# Solution key: the cosine emission law in the long-throw criterion

**Question.** Al is sputtered from a disc target of diameter $D=$ 330 mm onto a parallel wafer at throw $L=$ 50 mm. A cylindrical via of depth $h$ and diameter $w$, with aspect ratio $\alpha=h/w=$ 1, lies on the target axis. With $\lambda=L/D$, the coverage at the centre of its bottom for cosine emission is

$$C_1=\min\left[1,\ \frac{1+4\lambda^2}{1+4\alpha^2}\right],$$

which is complete for $\alpha\le L/D$.

(a) Show where the cosine law enters. (b) Replace it by $\cos^n\theta$ and derive the correction of first order in $n-1$. (c) Evaluate the correction for the assumed exponents $n=$ 1.2 and $n=$ 0.8. (d) State what happens to the criterion $\alpha\le L/D$.

**Premises and conventions.** The target emits $J$ atoms per unit area and time, uniformly over the disc. The atoms fly straight, without gas scattering, and stick where they first land. The via is still empty, and its dimensions are vanishingly small compared with $L$. Coverage is the arrival rate per unit area at the bottom centre divided by that on the flat wafer beside the via. The angle $\theta$ is measured from the common normal of target and wafer.

## (a) Where the cosine law enters

Let unit target area emit $I(\theta)$ atoms per unit time and solid angle, independent of azimuth. A target ring of radius $s=L\tan\theta$ lies at distance $\rho=L/\cos\theta$ from the wafer point on the axis. Its area is

$$dS=2\pi s\,ds=2\pi L^2\,\frac{\sin\theta}{\cos^3\theta}\,d\theta .$$

Unit wafer area subtends the solid angle $\cos\theta/\rho^2=\cos^3\theta/L^2$ at the ring. The ring therefore contributes

$$dF=I(\theta)\,\frac{\cos^3\theta}{L^2}\,dS=2\pi I(\theta)\sin\theta\,d\theta .$$

The flat wafer receives atoms up to the angle $\theta_t$ of the target edge. The bottom centre receives them up to the angle $\theta_v$ set by the via mouth, or up to $\theta_t$ if that is smaller:

$$\tan\theta_t=\frac{D/2}{L}=\frac{1}{2\lambda},\qquad \tan\theta_v=\frac{w/2}{h}=\frac{1}{2\alpha}.$$

Hence, for any such emission law,

$$C=\frac{\displaystyle\int_0^{\min(\theta_v,\theta_t)}I(\theta)\sin\theta\,d\theta}{\displaystyle\int_0^{\theta_t}I(\theta)\sin\theta\,d\theta}. \tag{1}$$

Up to this point the form of $I$ has not been used. The cosine law $I=(J/\pi)\cos\theta$ enters when the integrals are evaluated. Each is then proportional to $\sin^2$ of its upper limit, with

$$\sin^2\theta_v=\frac{1}{1+4\alpha^2},\qquad \sin^2\theta_t=\frac{1}{1+4\lambda^2}.$$

Their ratio gives $C_1$.

## (b) First correction

Take, with the same total emission $J$,

$$I(\theta)=\frac{(n+1)J}{2\pi}\cos^n\theta,\qquad n>0.$$

The prefactor makes the integral of $I$ over the hemisphere equal to $J$. For $n>1$ the emission is more concentrated about the normal than the cosine law, and for $n<1$ it is less so.

The arrival rate up to an angle $\theta_m$ is $J(1-\cos^{n+1}\theta_m)$. For $\theta_v<\theta_t$, equation (1) becomes

$$C_n=\frac{1-\cos^{n+1}\theta_v}{1-\cos^{n+1}\theta_t}. \tag{2}$$

Set $n=1+\varepsilon$. The geometry gives

$$\cos^2\theta_v=\frac{4\alpha^2}{1+4\alpha^2},\qquad \cos^2\theta_t=\frac{4\lambda^2}{1+4\lambda^2}.$$

Write $p=\cos^2\theta_m$, so that $\cos^{n+1}\theta_m=p^{1+\varepsilon/2}$. Then

$$\left.\frac{d}{d\varepsilon}\ln\left(1-p^{1+\varepsilon/2}\right)\right|_{\varepsilon=0}=-\frac{p\ln p}{2(1-p)} .$$

For the via, $p/(1-p)=4\alpha^2$ and $-\ln p=\ln[1+1/(4\alpha^2)]$. For the target edge, $\lambda$ replaces $\alpha$. Both derivatives are therefore values of one function,

$$g(x)=2x^2\ln\left(1+\frac{1}{4x^2}\right),$$

and the coverage is

$$\boxed{C_n=C_1\left\{1+(n-1)\left[g(\alpha)-g(L/D)\right]+O\big((n-1)^2\big)\right\},\qquad \alpha>L/D.} \tag{3}$$

**Sign and bound.** With $u=1/(4x^2)$,

$$g=\frac12\,\frac{\ln(1+u)}{u}=\frac12\int_0^1\frac{d\sigma}{1+\sigma u}.$$

The integrand decreases as $u$ grows, so $g$ increases with $x$, and it lies between $0$ and $\tfrac12$. For $\alpha>L/D$ the bracket in (3) is therefore positive and smaller than $\tfrac12$. Forward-peaked emission raises the coverage, and the relative change of first order is smaller than $|n-1|/2$.

## (c) Size in the stated geometry

Here $L/D=$ 0.152, which is smaller than $\alpha$, so (2) and (3) apply. The cosine law gives $C_1=$ 21.8 %.

The two contributions are $g(\alpha)=$ 0.446 and $g(L/D)=$ 0.114, so the bracket equals 0.333. For $n=$ 1.2, the first-order increase is 8.93 % in the bottom rate and 2.27 % in the flat-wafer rate. The difference of these two increases is the relative correction to the coverage.

| $n$ (assumed) | First-order relative change of $C$ (%) | $C$ from (3) (%) | $C$ from (2) (%) |
|---|---|---|---|
| 1.2 | 6.65 | 23.29 | 23.29 |
| 0.8 | −6.65 | 20.38 | 20.39 |

The error of the first-order formula, as a fraction of the full change $|C_n-C_1|$, is 0.39 % for $n=$ 1.2 and 0.53 % for $n=$ 0.8.

These coverages belong to the model with the assumed exponents; they are not measured properties of Al.

## (d) The criterion itself

Let $I(\theta)$ be positive for $0\le\theta<\pi/2$. If $\theta_v<\theta_t$, the numerator of (1) lacks the positive contribution from $\theta_v$ to $\theta_t$, and $C<1$. If $\theta_v\ge\theta_t$, numerator and denominator are equal, and $C=1$. Complete coverage thus requires

$$\frac{1}{2\alpha}\ge\frac{1}{2\lambda}\quad\Longleftrightarrow\quad \alpha\le\frac{L}{D},$$

whatever the exponent $n$. Equation (3) agrees with this: its bracket vanishes as $\alpha$ approaches $L/D$ from above.

For the given via and target, complete coverage requires a throw of at least $\alpha D=$ 330 mm. Dropping the cosine law changes the incomplete coverage at 50 mm, but leaves this minimum throw unchanged.

Both curves shrink towards zero as the throw grows, and they reach it together at $L=\alpha D=$ 330 mm. They show the relative change of the coverage against the cosine law, without expansion in $n-1$, for the assumed exponents $n=$ 1.2 and $n=$ 0.8, with $D=$ 330 mm and $\alpha=$ 1 held fixed. Beyond the marked throw the coverage is complete for either exponent.

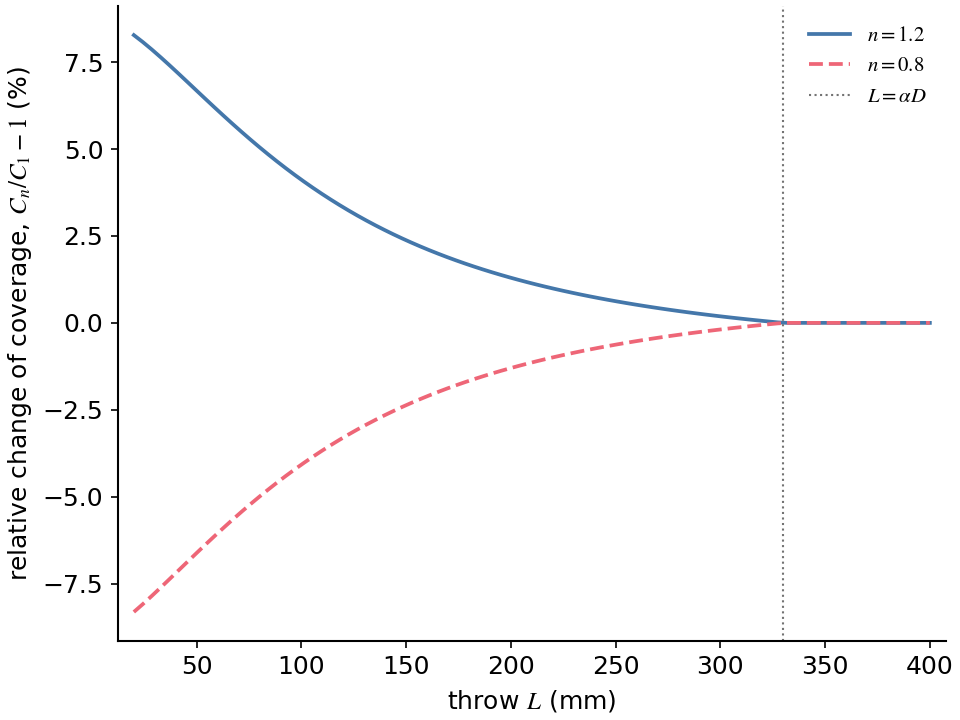

